Dear colleague,

In the planar model below, the flat-band $dC/dV$ signal of a scanning capacitance microscope passes through a maximum as the doping rises. A reading below that maximum therefore belongs to two dopant densities.

## Premises

Take the tip as a planar metal electrode on an oxide of thickness $d$ and permittivity $\varepsilon_{ox}$, above semi-infinite p-type silicon of permittivity $\varepsilon_s$. The acceptors have uniform density $N$ and are fully ionised. The holes stay in equilibrium during the modulation and obey Boltzmann statistics, which presupposes $N\ll N_v$, the effective density of states of the valence band. Electrons and interface traps are left out.

The tip voltage $V$ is taken relative to the substrate and counted from flat band. Capacitances are differential and per unit area. With $q$ the elementary charge, I write $V_T=k_BT/q$ and $C_{ox}=\varepsilon_{ox}/d$, and define the signal as $S=|dC/dV|$ at $V=0$.

For your sample I take $T$ = 300 K, $d$ = 2 nm and a silicon dielectric constant of 11.7 (compiled value, Ioffe Institute). I assume a dielectric constant of 3.9 for the silicon dioxide and $N_v$ = 2 × 10¹⁹ cm⁻³, so the numbers below are the model's. These inputs give $V_T$ = 25.9 mV and $C_{ox}$ = 1.73 µF/cm².

## One dimensionless group

The electrostatics contains four parameters: $V_T$, $qN$, $\varepsilon_s$ and $C_{ox}$. They involve three independent dimensions (charge, voltage and length), which leaves one dimensionless group,

$$x=\frac{C_D}{C_{ox}},\qquad C_D=\frac{\varepsilon_s}{L_D},\qquad L_D=\sqrt{\frac{\varepsilon_sV_T}{qN}}.$$

Here $L_D$ is the Debye length. The signal must be $C_{ox}/V_T$ times a function of $x$, and $x\propto d\sqrt{N/T}$ at fixed permittivities.

To find that function, let $w(z)$ be the potential at depth $z$ in units of $V_T$, zero in the bulk, with surface value $u$. Poisson's equation is $L_D^2w''=1-e^{-w}$. Multiplying by $w'$ and integrating from the bulk gives the surface field, and Gauss's law gives the tip charge per area $Q=C_DV_TF(u)$, where

$$F(u)=\operatorname{sgn}(u)\sqrt{2(e^{-u}+u-1)}=u-\frac{u^2}{6}+\frac{u^3}{36}+\dots$$

The silicon capacitance is $C_DF'(u)$, equal to $C_D$ at flat band. Adding the voltage across the oxide gives $V/V_T=u+xF(u)$. Differentiating $Q$ twice with respect to $V$ then yields

$$C=C_{ox}\frac{xF'}{1+xF'},\qquad \frac{dC}{dV}=\frac{C_{ox}}{V_T}\,\frac{xF''}{(1+xF')^3}.\tag{1}$$

At flat band $F'=1$ and $F''=-1/3$, so the slope is negative, with magnitude

$$S=\frac{C_{ox}}{3V_T}\,\frac{x}{(1+x)^3}=\frac{q}{3k_BT}\,\frac{C_DC_{ox}^3}{(C_{ox}+C_D)^3}.\tag{2}$$

Varying one parameter at a time gives the local exponents

$$\frac{\partial\ln S}{\partial\ln N}=\frac{1-2x}{2(1+x)},\qquad \frac{\partial\ln S}{\partial\ln d}=-\frac{3x}{1+x},\qquad \frac{\partial\ln S}{\partial\ln T}=-\frac{3}{2(1+x)}.\tag{3}$$

The doping exponent changes sign, while the other two are negative for every $x>0$.

## Doping

For light doping, $x\ll1$, the silicon takes most of the modulation voltage, and

$$S=\frac{S_{\rm low}}{(1+x)^3}=S_{\rm low}\,(1-3x+\dots),\qquad S_{\rm low}=\frac{\sqrt{q\varepsilon_sN}}{3V_T^{3/2}}.$$

The leading term grows as $\sqrt N$ and is independent of the oxide. For heavy doping, $x\gg1$, the oxide takes most of the voltage, and

$$S=\frac{S_{\rm high}}{(1+1/x)^3}=S_{\rm high}\left(1-\frac3x+\dots\right),\qquad S_{\rm high}=\frac{C_{ox}^3}{3q\varepsilon_sN}.$$

This leading term falls as $1/N$ and is independent of temperature.

By (3), the maximum between these regimes lies at $x=1/2$, that is, at $C_D=C_{ox}/2$:

$$N_*=\frac{k_BT\,C_{ox}^2}{4q^2\varepsilon_s},\qquad S_{\max}=\frac{4C_{ox}}{81V_T}.\tag{4}$$

For your oxide, $N_*$ = 1.16 × 10¹⁷ cm⁻³, less than a hundredth of the assumed $N_v$, and $S_{\max}$ = 3.30 µF/(cm² V). Equations (2) and (3) give:

| $N$ (cm⁻³) | $x$ | $S$ (µF cm⁻² V⁻¹) | $\partial\ln S/\partial\ln N$ |
|---|---|---|---|
| 10¹⁵ | 0.0464 | 0.902 | 0.433 |
| 10¹⁶ | 0.147 | 2.17 | 0.308 |
| 10¹⁷ | 0.464 | 3.29 | 0.025 |
| 10¹⁸ | 1.47 | 2.17 | -0.392 |

Since $N=4N_*x^2$, the two asymptotes cross at $x=1$, or $4N_*$ = 4.64 × 10¹⁷ cm⁻³, where each is eight times the signal. The signal comes within 10% of $S_{\rm low}$ below 5.93 × 10¹⁴ cm⁻³, and equally close to $S_{\rm high}$ above 3.63 × 10²⁰ cm⁻³. The latter density exceeds the assumed $N_v$ and lies outside the Boltzmann premise. For this oxide you therefore need the full expression (2) on the heavily doped side.

The broad maximum of $S$ at $N_*$ lies well below the corner at $4N_*$ where the asymptotes meet, as the plot against doping shows for $d$ = 2 nm and $T$ = 300 K. The signal approaches $S_{\rm low}$ at the left but is still far below $S_{\rm high}$ at the right. The horizontal line, a reading of 2.17 µF/(cm² V), cuts the full curve once on each branch, at 10¹⁶ and 1.01 × 10¹⁸ cm⁻³.

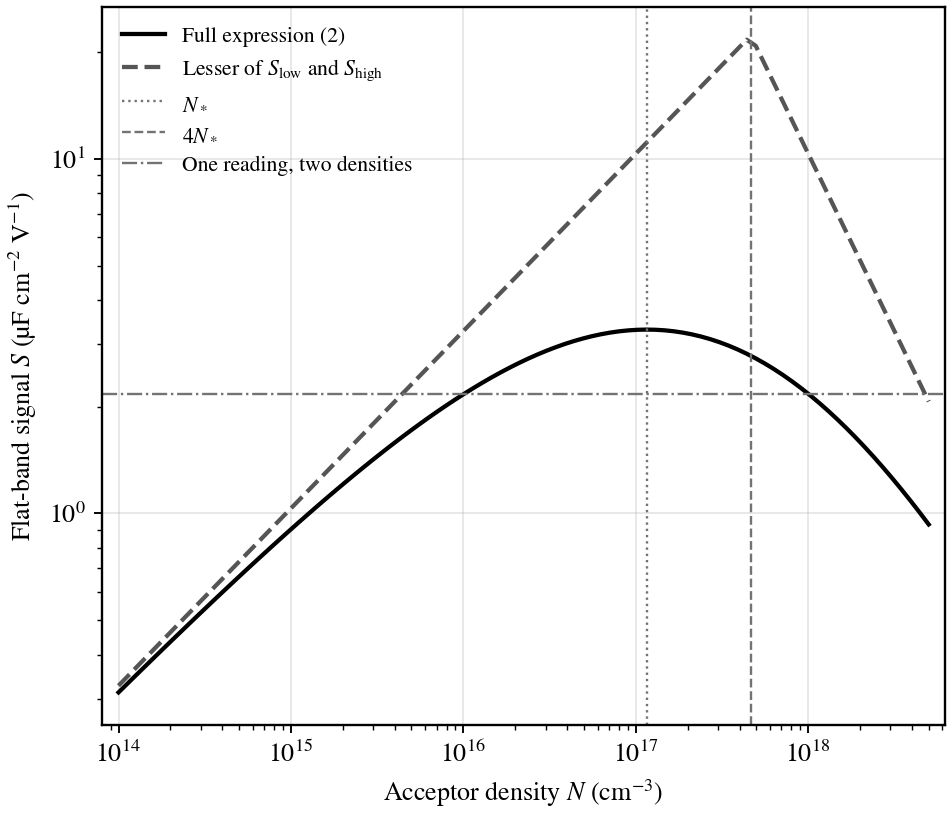

Near the maximum, put $\ell=\ln(N/N_*)$, so that $x=e^{\ell/2}/2$. Expanding (2) gives

$$\ln\frac{S}{S_{\max}}=-\frac{\ell^2}{12}-\frac{\ell^3}{216}+\dots\tag{5}$$

A small fractional shortfall $\delta$ from the maximum thus corresponds to $|\ell|\simeq\sqrt{12\delta}$. Solving (2) numerically, the signal stays within 10% of its maximum from 3.61 × 10¹⁶ to 3.48 × 10¹⁷ cm⁻³.

## The two branches of the inversion

For a reading $s=3V_TS/C_{ox}$, equation (2) becomes

$$x^3+3x^2+(3-1/s)\,x+1=0.$$

For $0<s<4/27$ there are two positive roots, $x_1<1/2<x_2$. The three roots have sum $-3$ and product $-1$. Eliminating the third gives $x_1x_2(x_1+x_2+3)=1$, so

$$x_2=\tfrac12\left[\sqrt{(x_1+3)^2+4/x_1}-x_1-3\right].$$

For example, 10¹⁶ cm⁻³ and 1.01 × 10¹⁸ cm⁻³ give the same signal. On either branch, a small relative error in $S$ is divided by the doping exponent in (3) to give the relative error in $N$. This amplification diverges at $N_*$.

The flat-band capacitance itself identifies the branch. By (1), $C/C_{ox}=x/(1+x)$, which is below $1/3$ for $N<N_*$ and above $1/3$ for $N>N_*$.

## Oxide thickness

At fixed doping and temperature, $x=d/d_c$ with $d_c=(\varepsilon_{ox}/\varepsilon_s)L_D$. For a thin oxide the signal saturates as $S_{\rm low}(1-3d/d_c+\dots)$. For a thick one it falls as $d^{-3}$, with the correction factor $1-3d_c/d$. At 10¹⁷ cm⁻³ the crossover is $d_c$ = 4.31 nm, so your oxide is on the thin side.

Equation (4) gives $N_*\propto d^{-2}$ and $S_{\max}\propto d^{-1}$: halving the thickness quadruples the branch point and doubles the peak. Keeping a density on the rising branch requires $d<d_c/2$, which for 10¹⁸ cm⁻³ means an oxide thinner than 0.681 nm.

## Temperature

With full ionisation, Boltzmann statistics and fixed permittivities retained, $x=\sqrt{T_c/T}$, where $T_c=q^2\varepsilon_sN/(k_BC_{ox}^2)$. For $T\ll T_c$ the signal saturates as $S_{\rm high}(1-3\sqrt{T/T_c}+\dots)$. For $T\gg T_c$ it falls as $T^{-3/2}$, with the correction factor $1-3\sqrt{T_c/T}$. At 10¹⁷ cm⁻³ the crossover is $T_c$ = 64.6 K, so your sample is on the warm side.

Equation (3) also gives

$$\frac{\partial\ln(TS)}{\partial\ln T}=-\frac{\partial\ln S}{\partial\ln N}.$$

If you warm the sample slightly while holding it at flat band, the product $TS$ falls on the lightly doped branch and rises on the heavily doped one. A constant gain factor drops out of this comparison. For the pair of densities with equal signal above, $\partial\ln S/\partial\ln T$ is −1.31 for the lighter and −0.606 for the heavier.

## Offset from flat band

For $|V|\ll V_T$ we have $u\simeq V/[V_T(1+x)]$, $F'\simeq1-u/3$ and $F''\simeq-(1-u/2)/3$. Inserting these in (1) gives

$$\left|\frac{dC}{dV}\right|=S\left[1+b(x)\frac{V}{V_T}+\dots\right],\qquad b(x)=\frac{x-1}{2(1+x)^2}.$$

The $C$–$V$ curve therefore steepens toward accumulation ($V<0$) for $x<1$ and toward depletion for $x>1$. Flat band is a stationary point of the slope along the bias axis at $N=4N_*$, whereas the maximum along the doping axis is at $N_*$.

The offset adds $bV/V_T$ to the logarithm in (5), and $db/d\ell=5/54$ at $x=1/2$. To first order, the maximum moves to $\ell=(5/9)(V/V_T)$. At your temperature, each millivolt of offset toward depletion raises the density that separates the two branches by 2.1%.